Dear colleague,

Without spin, diamond-lattice levels stick together in pairs at X, at W and on the line Z joining them. Here is why, and how their splitting scales.

Let {R|t} map r to Rr + t, and let a lattice translation t act as exp(−ik·t). The little group G_k has point group P_k. Translations with exp(−ik·t) = 1 form a normal subgroup T_k, represented trivially. The small irreps are therefore those irreps of Herring's group G_k/T_k in which t has the value exp(−ik·t). Their squared dimensions sum to |P_k|. Herring's group has order n|P_k| if a least positive integer n makes nk a reciprocal lattice vector.

Take Fd-3m with cube edge a and atoms at 0 and τ = (a/4)(1,1,1). It is generated by fcc translations, the site group Td and the inversion J = {−1|τ}. For R in Td,

RJ = {1|Rτ − τ}JR.

The line k = (2π/a)(u,0,1) runs from X (u = 0) along Z to W (u = 1/2). On it the twofold rotation C₂x and the glide JC₂y anticommute, because their two products differ by the translation (a/2)(0,1,1). Dimensions are thus even: Z, with |P_k| = 4, has one two-dimensional irrep, and W, with |P_k| = 8, has two.

At X, P_k = D4h and n = 2, giving order 32. J anticommutes with those elements of the site subgroup D2d that reverse z and commutes with the rest, so it multiplies D2d irreps by B₂. The pairs A₁ + B₂ and A₂ + B₁ form X₁ and X₂; the doublet E extends, with either sign of J, to X₃ and X₄. These four two-dimensional irreps and the ten of D4h make 14, hence 14 classes. No count depends on a.

For energies, take one orthonormal s orbital per atom, spanning X₁, with sublattice energies ±Δ. The bonds d = (a/4)(±1,±1,1) have hopping γ(1 + η), and d = (a/4)(±1,∓1,−1) have γ(1 − η), with γ > 0, Δ ≥ 0 and 0 ≤ η < 1. Diamond is Δ = η = 0. The levels are ±ε, where ε² = Δ² + |f|² and f sums hopping times exp(ik·d) over the four bonds. Dimensionally, ε/γ depends on ka, η and δ = Δ/(4γ), and velocities scale as v = γa/ħ.

At distance q from X along z,

ε = 4γ√(μ² + s²), with μ² = δ² + η² and s = √(1 − η²) |sin(qa/4)|.

For s ≪ μ, ε ≈ 4γμ[1 + s²/(2μ²)], giving the mass m* = 4γμ/[v²(1 − η²)]. For s ≫ μ, ε ≈ 4γs[1 + μ²/(2s²)]; for diamond at small qa this becomes ħv|q|(1 − q²a²/96). The crossover s = μ lies at

q_c = (4/a) arcsin[μ/√(1 − η²)], provided μ² ≤ 1 − η².

The upper band's Γ–X width is 4γ[√(1 + δ²) − μ]. It approaches 4γ(1 − μ) for μ ≪ 1 and (2γ/δ)(1 − η²)[1 − (1 + η²)/(4δ²)] for δ ≫ 1. The leading terms meet at δ = (1 − η²)/2.

Along Z the gap is

2ε = 8γ√[δ² + η² cos²(πu/2)].

The ratio of the W gap to the X gap approaches 1 − η²/(4δ²) for η ≪ δ and [1 + δ²/(2η²)]/√2 for δ ≪ η, crossing over at δ = η. In this model the ratio therefore measures η/δ.

For a model of grey Sn I assume a = 0.65 nm, γ = 1 eV, Δ = 20 meV and η = 0.01; the results are the model's, not the material's. Then v = 9.88 × 10⁵ m/s, m* is 0.00807 electron masses, and q_c = 0.0688 nm⁻¹, against a Γ–X distance of 9.67 nm⁻¹. The gaps are 89.4 meV at X and 69.3 meV at W. The two perturbations would contribute equally at X for Δ = 40 meV.

The upper level ε is plotted against the distance q from X for these parameters, together with the parabola of mass m* and the diamond case Δ = η = 0, where the pair ±ε sticks together at X. The level starts at half the X gap, 44.7 meV, and follows the parabola for q well below q_c. Beyond q_c it approaches diamond's nearly straight line ħvq, so the perturbations matter mainly within a few q_c of X.

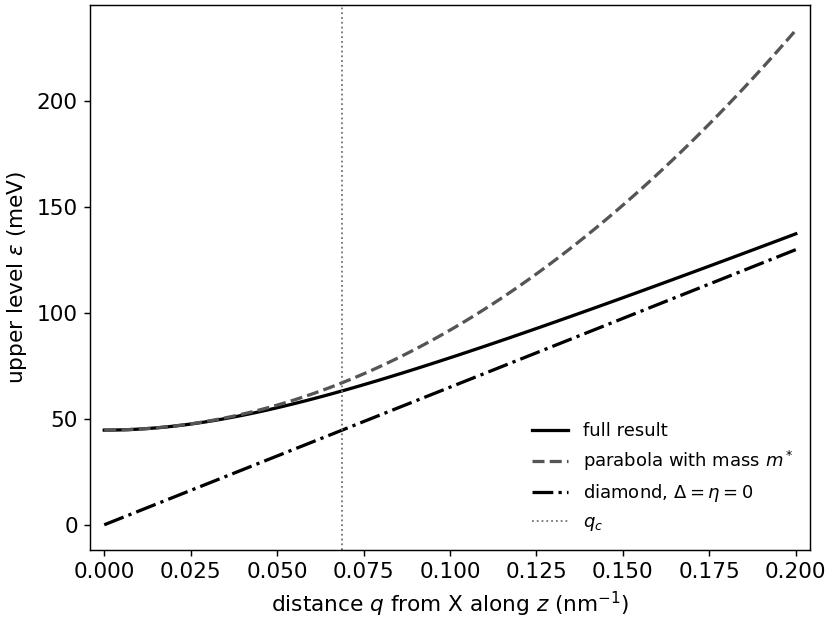

Best regards